# Reciprocity of response and transport in a magnetic field

## Conventions

The static field $\mathbf B$ stands for all parameters that are odd under time reversal. If the system has a frozen magnetisation, $-\mathbf B$ means that the magnetisation is reversed too.

$\Theta$ is the antiunitary time-reversal operator. It leaves positions unchanged and reverses momenta and spins. For one particle $\Theta^2=\kappa$, with $\kappa=+1$ without spin and $\kappa=-1$ for spin 1/2, the case of the double groups.

A perturbation $-f(t)Y$ changes the mean of $X$ by

$$\delta\langle X\rangle(t)=\int_{-\infty}^{t}\chi_{XY}(t-t')f(t')\,dt' .$$

Time dependence is $e^{-i\omega t}$, and

$$\chi_{XY}(\omega)=\int_0^\infty e^{i(\omega+i\eta)t}\chi_{XY}(t)\,dt,\qquad \eta>0 .$$

Each relation below holds for every $\eta>0$ and therefore also for the limit $\eta\to0^+$ where that limit exists.

## Premises

**P1, microreversibility.** $\Theta H(\mathbf B)\Theta^{-1}=H(-\mathbf B)$.

**P2, parity of observables.** $X$ and $Y$ are Hermitian and obey $\Theta X(\mathbf B)\Theta^{-1}=\varepsilon_X X(-\mathbf B)$ with $\varepsilon_X=\pm1$, and likewise for $Y$. The argument $\mathbf B$ is needed for operators such as the velocity, which contain the vector potential.

**P3, equilibrium.** The unperturbed state is $\rho(\mathbf B)=e^{-\beta[H(\mathbf B)-\mu N]}/Z(\mathbf B)$, where $N$ commutes with $H$ and with $\Theta$.

**P4, terminals.** For the statements on terminals, independent carriers of charge $q$ scatter elastically and coherently between leads. Each lead is fed by a reservoir, all reservoirs have the same temperature, and the voltages are small enough for linear response.

P1 holds for the Hamiltonian

$$H=\frac{(\mathbf p-q\mathbf A)^2}{2m}+V(\mathbf r)+\lambda\,\mathbf s\cdot[\nabla V\times(\mathbf p-q\mathbf A)]-\gamma\,\mathbf s\cdot\mathbf B$$

with real $V,\lambda,\gamma$, where $V$ is the same for both field directions. Under $\Theta$, $\mathbf p-q\mathbf A$ becomes $-(\mathbf p+q\mathbf A)$ and $\mathbf s$ becomes $-\mathbf s$. The square and the spin-orbit term then have the form they take for $-\mathbf A$, and the last term has the form it takes for $-\mathbf B$.

## Statements

**S1, Onsager-Casimir relation.** From P1 to P3,

$$\chi_{XY}(\omega,\mathbf B)=\varepsilon_X\varepsilon_Y\,\chi_{YX}(\omega,-\mathbf B).$$

**S2, conductivity.** $\sigma_{ij}(\omega,\mathbf B)=\sigma_{ji}(\omega,-\mathbf B)$.

**S3, magnetic symmetry.** Let a unitary operation $g$, with orthogonal matrix $D$ on vectors, satisfy $gH(\mathbf B)g^{-1}=H(-\mathbf B)$. Then $g^{-1}\Theta$ commutes with $H(\mathbf B)$, and at one and the same field $\sigma(\omega,\mathbf B)=D\,\sigma(\omega,\mathbf B)^{T}D^{T}$.

**S4, transmission.** From P1 and P4, the transmission from lead $r$ to lead $p$ obeys $T_{pr}(E,\mathbf B)=T_{rp}(E,-\mathbf B)$.

**S5, Büttiker relations.** The linear conductance of a two-terminal conductor is even in $\mathbf B$. For a connected conductor with several terminals,

$$R_{ij,kl}(\mathbf B)=R_{kl,ij}(-\mathbf B).$$

Here current $I$ enters at $i$ and leaves at $j$, the other terminals carry no net current, and $R_{ij,kl}=(V_k-V_l)/I$.

## Proof of S1

*Trace rule.* Let $|n\rangle$ be an orthonormal basis. The vectors $\Theta|n\rangle$ form one too, and antiunitarity gives $\langle\Theta n|\Theta On\rangle=\langle n|On\rangle^*$. Summing over $n$,

$$\mathrm{Tr}(\Theta O\Theta^{-1})=(\mathrm{Tr}\,O)^* .$$

*Correlation function.* First-order perturbation theory gives $\chi_{XY}(t)=(i/\hbar)\,C_{XY}(t)$ for $t>0$, with

$$C_{XY}(t,\mathbf B)=\mathrm{Tr}\,\rho(\mathbf B)[X(t),Y],\qquad X(t)=e^{iHt/\hbar}Xe^{-iHt/\hbar}.$$

*Transformation.* Primes mark operators at $-\mathbf B$. P1 and P3 give $\Theta\rho\Theta^{-1}=\rho'$; the trace rule ensures $Z(\mathbf B)=Z(-\mathbf B)$, since $Z$ is real. Because $\Theta i=-i\Theta$,

$$\Theta X(t)\Theta^{-1}=\varepsilon_X\,e^{-iH't/\hbar}X'e^{iH't/\hbar}=\varepsilon_X X'(-t).$$

The trace rule with $O=\rho[X(t),Y]$ now yields

$$C_{XY}(t,\mathbf B)^*=\varepsilon_X\varepsilon_Y\,\mathrm{Tr}\,\rho'[X'(-t),Y'] .$$

Since $\rho'$ commutes with $H'$, both operators may be shifted by $t$:

$$C_{XY}(t,\mathbf B)^*=\varepsilon_X\varepsilon_Y\,\mathrm{Tr}\,\rho'[X',Y'(t)]=-\varepsilon_X\varepsilon_Y\,C_{YX}(t,-\mathbf B).$$

*Reality.* The commutator of two Hermitian operators is anti-Hermitian, so $C_{XY}^*=-C_{XY}$. Hence $C_{XY}(t,\mathbf B)=\varepsilon_X\varepsilon_Y C_{YX}(t,-\mathbf B)$. Multiplication by $i/\hbar$ and the transform over $t>0$ give S1. ∎

## Proof of S2 and S3

Take a finite specimen of volume $\Omega$ with dipole operator $\mathbf P=\sum_a q_a\mathbf r_a$. A uniform field $\mathbf E$ enters the Hamiltonian as $-\mathbf E\cdot\mathbf P$. The mean current density is $\langle\dot{\mathbf P}\rangle/\Omega$, and $\sigma_{ij}$ is its response to this $\mathbf E$.

The dipole components commute with each other, so $\chi_{P_iP_j}(t\to0^+)=0$. In the finite specimen $\mathbf P$ is bounded, so $e^{-\eta t}\chi_{P_iP_j}(t)\to0$ for $t\to\infty$. The mean of $\dot P_i$ is the time derivative of the mean of $P_i$, and integration by parts therefore gives

$$\sigma_{ij}(\omega)=\frac1\Omega\int_0^\infty e^{i(\omega+i\eta)t}\,\frac{d\chi_{P_iP_j}}{dt}\,dt=-\frac{i(\omega+i\eta)}{\Omega}\,\chi_{P_iP_j}(\omega).$$

Positions are even, $\varepsilon_{P_i}=+1$, and S1 turns this into S2. ∎

For S3, P1 gives $g^{-1}\Theta H(\mathbf B)\Theta^{-1}g=g^{-1}H(-\mathbf B)g=H(\mathbf B)$, so the antiunitary $g^{-1}\Theta$ is a symmetry at fixed field. The unitary operation $g$ maps the system at $\mathbf B$ onto the system at $-\mathbf B$, which means $\sigma(-\mathbf B)=D\sigma(\mathbf B)D^T$. S2 reads $\sigma(\mathbf B)=\sigma(-\mathbf B)^T$, and insertion gives $\sigma(\mathbf B)=D\sigma(\mathbf B)^TD^T$. ∎

*Example.* Let $\mathbf B$ lie along $z$ and let $g$ be a twofold rotation about $x$, with $D=\mathrm{diag}(1,-1,-1)$. Then $\sigma_{xy}(\mathbf B)=-\sigma_{yx}(\mathbf B)$. Together with S2 this gives $\sigma_{xy}(-\mathbf B)=\sigma_{yx}(\mathbf B)=-\sigma_{xy}(\mathbf B)$, so $\sigma_{xy}$ is odd in the field.

## Proof of S4

At energy $E$ let $\phi_n^-(\mathbf B)$ be the incoming lead modes, normalised to unit flux. $\Theta$ reverses the flux and keeps its magnitude. The outgoing modes may therefore be chosen as

$$\phi_n^+(\mathbf B)=\Theta\phi_n^-(-\mathbf B).$$

A scattering state at $\mathbf B$ has the form $\Psi=\sum_n[a_n\phi_n^-(\mathbf B)+b_n\phi_n^+(\mathbf B)]$ in the leads, with $b=S(\mathbf B)a$. Flux conservation makes $S$ unitary.

By P1, $\Theta\Psi$ is a solution at $-\mathbf B$ with the same energy. Its form in the leads is

$$\Theta\Psi=\sum_n\left[a_n^*\,\phi_n^+(-\mathbf B)+\kappa\,b_n^*\,\phi_n^-(-\mathbf B)\right],$$

where $\Theta\phi_n^+(\mathbf B)=\Theta^2\phi_n^-(-\mathbf B)=\kappa\phi_n^-(-\mathbf B)$ was used. The incoming amplitudes are now $\kappa b^*$ and the outgoing ones $a^*$. Thus

$$a^*=\kappa S(-\mathbf B)\,b^*=\kappa S(-\mathbf B)S(\mathbf B)^*a^* .$$

This holds for every $a$, so $\kappa S(-\mathbf B)$ is the inverse of $S(\mathbf B)^*$. By unitarity that inverse is $S(\mathbf B)^T$, and with $\kappa^2=1$

$$S(-\mathbf B)=\kappa\,S(\mathbf B)^T .$$

The transmission is $T_{pr}=\sum_{m\in p,\,n\in r}|S_{mn}|^2$. The sign $\kappa$ drops out of the squares, which proves S4 with and without spin. ∎

## Proof of S5

*Conductance matrix.* Let $N_p$ be the number of open channels in lead $p$, spin included. The current that enters the conductor from terminal $p$ is, by the Landauer-Büttiker formula,

$$I_p=\frac qh\int\Big[N_pf_p-\sum_rT_{pr}f_r\Big]dE,\qquad f_p=f(E-qV_p).$$

Unitarity of $S$ gives the two sum rules $\sum_rT_{pr}=N_p=\sum_rT_{rp}$. The first makes the current vanish at equal voltages, whatever the potential inside the conductor. A change of that potential by the applied voltages therefore does not enter at first order. Expansion to first order in the voltages gives $I_p=\sum_rG_{pr}V_r$ with

$$G_{pr}=\frac{q^2}{h}\int\left(-\frac{\partial f}{\partial E}\right)\left(N_p\delta_{pr}-T_{pr}\right)dE .$$

$N_p$ is the same at $\pm\mathbf B$, because $\Theta$ pairs incoming modes at one field with outgoing modes at the other, and each lead has equally many of both. With S4,

$$G(\mathbf B)=G(-\mathbf B)^T .$$

The sum rules make all rows and all columns of $G$ sum to zero.

*Two terminals.* Zero row and column sums leave $G_{11}=G_{22}=-G_{12}=-G_{21}$, so $I_1=G_{11}(V_1-V_2)$. The diagonal of a matrix equals that of its transpose, hence $G_{11}(\mathbf B)=G_{11}(-\mathbf B)$.

*Solvability with more terminals.* Write $g_{pr}=-G_{pr}\ge0$ for $p\ne r$. The zero row and column sums give

$$V^TGV=\tfrac12\sum_{p\ne r}g_{pr}(V_p-V_r)^2 .$$

If $GV=0$, any two terminals linked by a non-zero $g_{pr}$ have equal voltage. In a connected conductor all voltages are then equal. The kernel of $G$ is thus one-dimensional, and its range consists of all current vectors with zero sum. For such currents the voltage differences exist and are unique.

*Reciprocity.* Let $u_{ij}$ have the entry $+1$ at $i$, $-1$ at $j$ and zero elsewhere. Let $V$ and $W$ solve

$$G(\mathbf B)V=I\,u_{ij},\qquad G(-\mathbf B)W=I\,u_{kl}.$$

The number $W^TG(\mathbf B)V$ can be evaluated in two ways. Acting to the right gives

$$W^TG(\mathbf B)V=I(W_i-W_j)=I^2R_{kl,ij}(-\mathbf B).$$

Acting to the left, with $G(\mathbf B)^T=G(-\mathbf B)$, gives

$$W^TG(\mathbf B)V=[G(-\mathbf B)W]^TV=I(V_k-V_l)=I^2R_{ij,kl}(\mathbf B).$$

Equating the two results proves S5. ∎

For $kl=ij$ the relation says that the resistance measured between the current contacts is even in $\mathbf B$, even when further terminals float.

## Illustration: Faraday rotation in a doped semiconductor

**Model.** An n-type semiconductor carries light along the static field $\mathbf B=B\hat z$. Its conduction electrons obey

$$m^*\dot{\mathbf v}=-e(\mathbf E+\mathbf v\times\mathbf B)-m^*\mathbf v/\tau ,$$

where $\mathbf E$ is the field of the wave in the medium. The lattice contributes a real permittivity $\varepsilon_b$, and the permeability is $\mu_0$. The assumed parameters are an electron density $n_e$ of 10¹⁷ cm⁻³, an effective mass of 0.1 free-electron masses, a relaxation time $\tau$ of 5 × 10⁻¹³ s and $\varepsilon_b$ = 12. The chosen conditions are $B$ = 2 T, a frequency of 5 × 10¹² Hz and a path $L$ = 0.12 mm between two planes. The medium continues beyond both planes, and one travelling wave at a time is considered.

**Conductivity.** With $\omega_c=eB/m^*$ and $s=1/\tau-i\omega$, the transverse equations are $sv_x+\omega_cv_y=-eE_x/m^*$ and $sv_y-\omega_cv_x=-eE_y/m^*$. Solving them and using $\mathbf J=-n_ee\mathbf v$ gives

$$\sigma=\frac{n_ee^2}{m^*}\,\frac{1}{s^2+\omega_c^2}\begin{pmatrix}s&-\omega_c\\ \omega_c&s\end{pmatrix}.$$

Reversal of $B$ changes the sign of $\omega_c$ and transposes the matrix, as S2 demands.

**Indices.** The permittivity is $\varepsilon=\varepsilon_b+i\sigma/(\varepsilon_0\omega)$. For the combinations $E_\pm=E_x\pm iE_y$ it is diagonal, with $\omega_p^2=n_ee^2/(\varepsilon_0m^*)$ and

$$n_\pm^2=\varepsilon_b-\frac{\omega_p^2}{\omega(\omega\pm\omega_c+i/\tau)} .$$

The root with positive imaginary part describes a wave that decays along its path.

**Rotation.** Over the path $L$ each $E_\pm$ acquires the factor $e^{i\omega n_\pm L/c}$. In the axes $x,y$ the transfer matrix is therefore

$$J(B)=e^{i\omega(n_++n_-)L/2c}\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},\qquad \theta=\frac{\omega L}{2c}(n_+-n_-).$$

Write $\theta=\theta'+i\theta''$. Light polarised along $x$ becomes proportional to the vector $(\cosh\theta'',\,i\sinh\theta'')$ turned by $\theta'$. This is an ellipse with its major axis at the angle $\theta'$, counted from $x$ towards $y$.

The wave equation $\mathbf E''+(\omega^2/c^2)\varepsilon\mathbf E=0$ does not change under $z\to-z$. A wave that travels backwards thus has the same matrix $J(B)$ in the same fixed axes. Reversal of $B$ exchanges $n_+$ and $n_-$ and changes the sign of $\theta$, so that

$$J_{\text{back}}(-B)=J(-B)=J(B)^T .$$

**Two polarisation channels.** Let channel 1 be polarisation along $x$ at the first plane, and channel 2 polarisation at the angle $\pi/4$ from $x$ towards $y$ at the second plane. The ratio of the squared field amplitude received in one channel to that sent from the other is

$$P_{21}(B)=a\left|\cos\left(\tfrac{\pi}{4}-\theta\right)\right|^2,\qquad P_{12}(B)=a\left|\cos\left(\tfrac{\pi}{4}+\theta\right)\right|^2,$$

with $a=|e^{i\omega(n_++n_-)L/2c}|^2$. Since $\theta$ is odd in $B$, $P_{12}(-B)=P_{21}(B)$. The relation holds here with absorption included, because it follows from the transposed transfer matrix and not from unitarity.

**Numbers.** The cyclotron frequency is $\omega_c$ = 3.52 × 10¹² s⁻¹, and the major axis turns by $\theta'$ = 43.9 degrees. A wave sent back through the medium at fixed field accumulates 87.8 degrees in fixed axes. If the field is reversed before the return, the two rotations cancel.

| Direction | Field | Received ratio |
|---|---|---|
| 1 to 2 | $+B$ | 0.408 |
| 2 to 1 | $+B$ | 0.00494 |
| 2 to 1 | $-B$ | 0.408 |

At fixed field the model medium passes more from 1 to 2 than from 2 to 1. Exchange of the channels together with reversal of the field restores the first value.

The two received ratios are mirror images of each other about $B=0$, where they meet, while neither is even in the field by itself. They are plotted against $B$ for the same medium, with the frequency held at 5 × 10¹² Hz and the path at 0.12 mm.

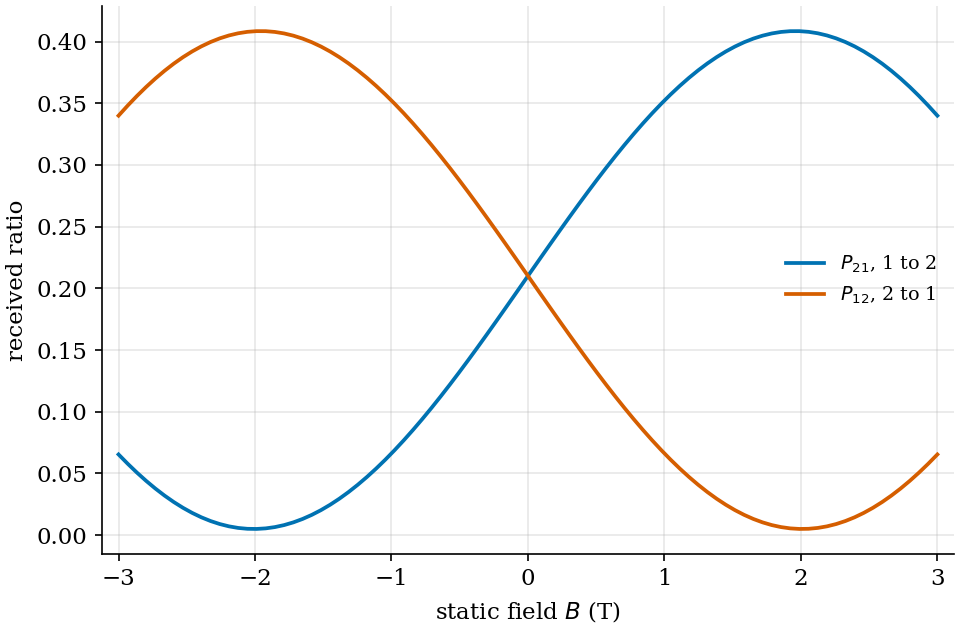

